Crossover temperature of surface stoichiometry with a second removal channel

Problem. A 1:1 compound AB is etched in a gas at fixed pressure.
(a) Derive the temperature T* at which the surface is stoichiometric, and show where the assumption of one removal channel per constituent enters.
(b) Give A a second channel and find the first correction to T*.
(c) Evaluate it for a model of GaAs in Cl₂ between 100 °C and 400 °C.
(d) Solve that model without expansion and decide whether the crossover remains unique.

Solution

(a) Where the assumption enters

Take a surface layer with a fixed number of atoms, a fraction θ of them A and 1 − θ of them B. Removal is first order, with coefficients r_A and r_B that contain the etchant supply and do not depend on θ. Each removed atom uncovers a bulk atom, which is A or B with probability 1/2. There is no redeposition and no diffusion. Then

dθ/dt = −r_A θ + [r_A θ + r_B(1 − θ)]/2 = [r_B(1 − θ) − r_A θ]/2.

At constant temperature θ relaxes at the rate (r_A + r_B)/2 to the steady value

θ = 1/(1 + r_A/r_B).  (1)

The steady surface is stoichiometric, θ = 1/2, if and only if r_A = r_B. So far the number of channels has played no part.

The assumption enters when each coefficient is written as a single Arrhenius term,

r_A = r₁ = ν₁ exp(−E₁/kT),  r_B = ν_B exp(−E_B/kT),

with constant prefactors and barriers, Boltzmann's constant k and absolute temperature T. Define ΔE = E₁ − E_B and L = ln(ν₁/ν_B), both taken to be nonzero. Then ln(r₁/r_B) = L − ΔE/kT is linear in 1/T and has a single zero,

T* = ΔE/(kL) = (E₁ − E_B)/[k ln(ν₁/ν_B)].  (2)

This is positive if and only if ΔE and L have the same sign, that is, if the larger barrier has the larger prefactor. From here on take ΔE > 0 and L > 0. By (1) the surface is then A-rich below T* and B-rich above it.

(b) First correction

Let A also leave through an independent parallel channel, so that r_A = r₁ + r₂ with r₂ = ν₂ exp(−E₂/kT). Keep the other premises, and define

y = r₁/r_B = exp[L(1 − T*/T)],
ε = r₂(T*)/r_B(T*),
p = (E₂ − E_B)/ΔE.

Since r₁ = r_B at T*, ε is also the ratio of the second channel to the first at that temperature. The ratio r₂/r_B has the barrier difference pΔE and equals ε at y = 1, so r₂/r_B = εy^p. The condition r_A = r_B and the temperature belonging to a given y are

y + εy^p = 1,  (3)
T = T*/(1 − (ln y)/L).  (4)

Follow the root that tends to y = 1 as ε → 0 at fixed p and L, and call its temperature T₊. Insert ln y = a₁ε + a₂ε² + … into (3). Order ε gives a₁ + 1 = 0, and order ε² gives a₂ + a₁²/2 + pa₁ = 0. Hence

ln y = −ε + (p − 1/2)ε² + O(ε³).

Expanding (4) gives

(T₊ − T*)/T* = −ε/L + [(p − 1/2)/L + 1/L²]ε² + O(ε³).  (5)

The first correction is therefore

δT = −εT*/L = −εkT*²/ΔE.  (6)

It is negative: the added channel removes A faster, so A catches up with B at a lower temperature. At given ε it is independent of E₂, which first appears in the ε² term.

(c) Size for the model of GaAs in Cl₂

Let A be Ga and B be As. The following parameters are assumed, so the results belong to the model and are not properties of real GaAs:

Ga, first channel: E₁ = 1.0 eV, ν₁ = 1.0 × 10¹¹ s⁻¹
As: E_B = 0.8 eV, ν_B = 1.0 × 10⁹ s⁻¹
Ga, second channel: E₂ = 0.6 eV, ν₂ = 1.0 × 10⁶ s⁻¹

They give L = 4.61, T* = 504.0 K (230.8 °C), ε = 0.100 and p = −1. Equation (6) yields

δT = -10.9 K,

a lowering by 2.2 % of T*. The ε² term of (5) contributes a further -1.4 K.

By (1), θ = 1/(1 + y + εy^p). The second channel changes the Ga fraction as follows:

at 100 °C, from 0.834 to 0.588;
at T*, from 1/2 to 0.476;
at 400 °C, from 0.239 to 0.237.

(d) Solution without expansion

For p = −1, equation (3) becomes y² − y + ε = 0, with roots

y± = [1 ± √(1 − 4ε)]/2.  (7)

Through (4), y₊ gives T₊ = 218.1 °C. The full shift is -12.8 K, of which the first correction supplies 86 %.

The root y₋ gives a second crossover at T₋ = 68.8 °C. The series (5) misses it because y₋ tends to 0 as ε → 0. Since y + ε/y < 1 between the roots, the model surface is Ga-rich between T₋ and T₊ and As-rich on either side.

With the assumed parameters T₋ lies below the stated temperature range, which thus contains one reversal. The lower end of the range has y = 0.199, so T₋ enters it when ε reaches y(1 − y) = 0.159. From there up to ε = 1/4 the range contains two reversals. At ε = 1/4 they merge at y = 1/2, or 165 °C. For ε > 1/4, which in this model means ν₂ > 2.5 × 10⁶ s⁻¹, one has y + ε/y ≥ 2√ε > 1: the steady surface is As-rich at every temperature, although (2) still gives a positive T*.

The steady Ga fraction θ = 1/(1 + y + ε/y) is plotted against temperature for three values of ν₂, with all other parameters as in (c) and the axis extended below 100 °C to include T₋. Without the second channel θ falls monotonically and passes 1/2 once, at T*; with the assumed ν₂ (ε = 0.100) it has a maximum and passes 1/2 at both T₋ and T₊. At ε = 1/4 the maximum only touches the stoichiometric line, at 165 °C.

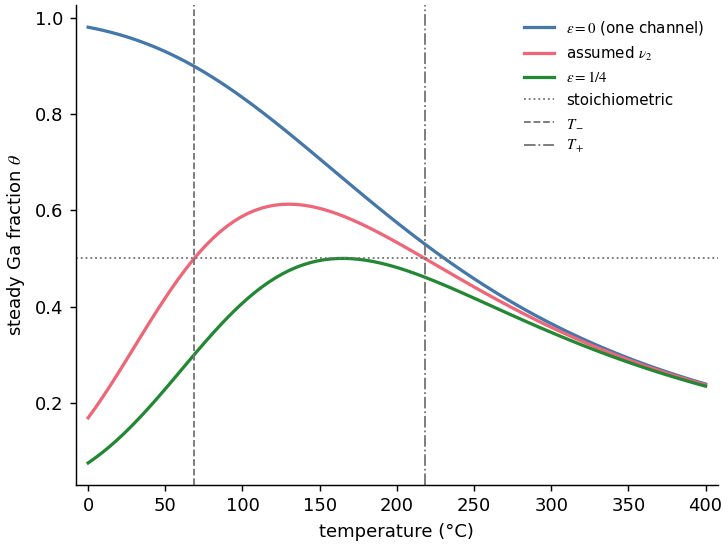

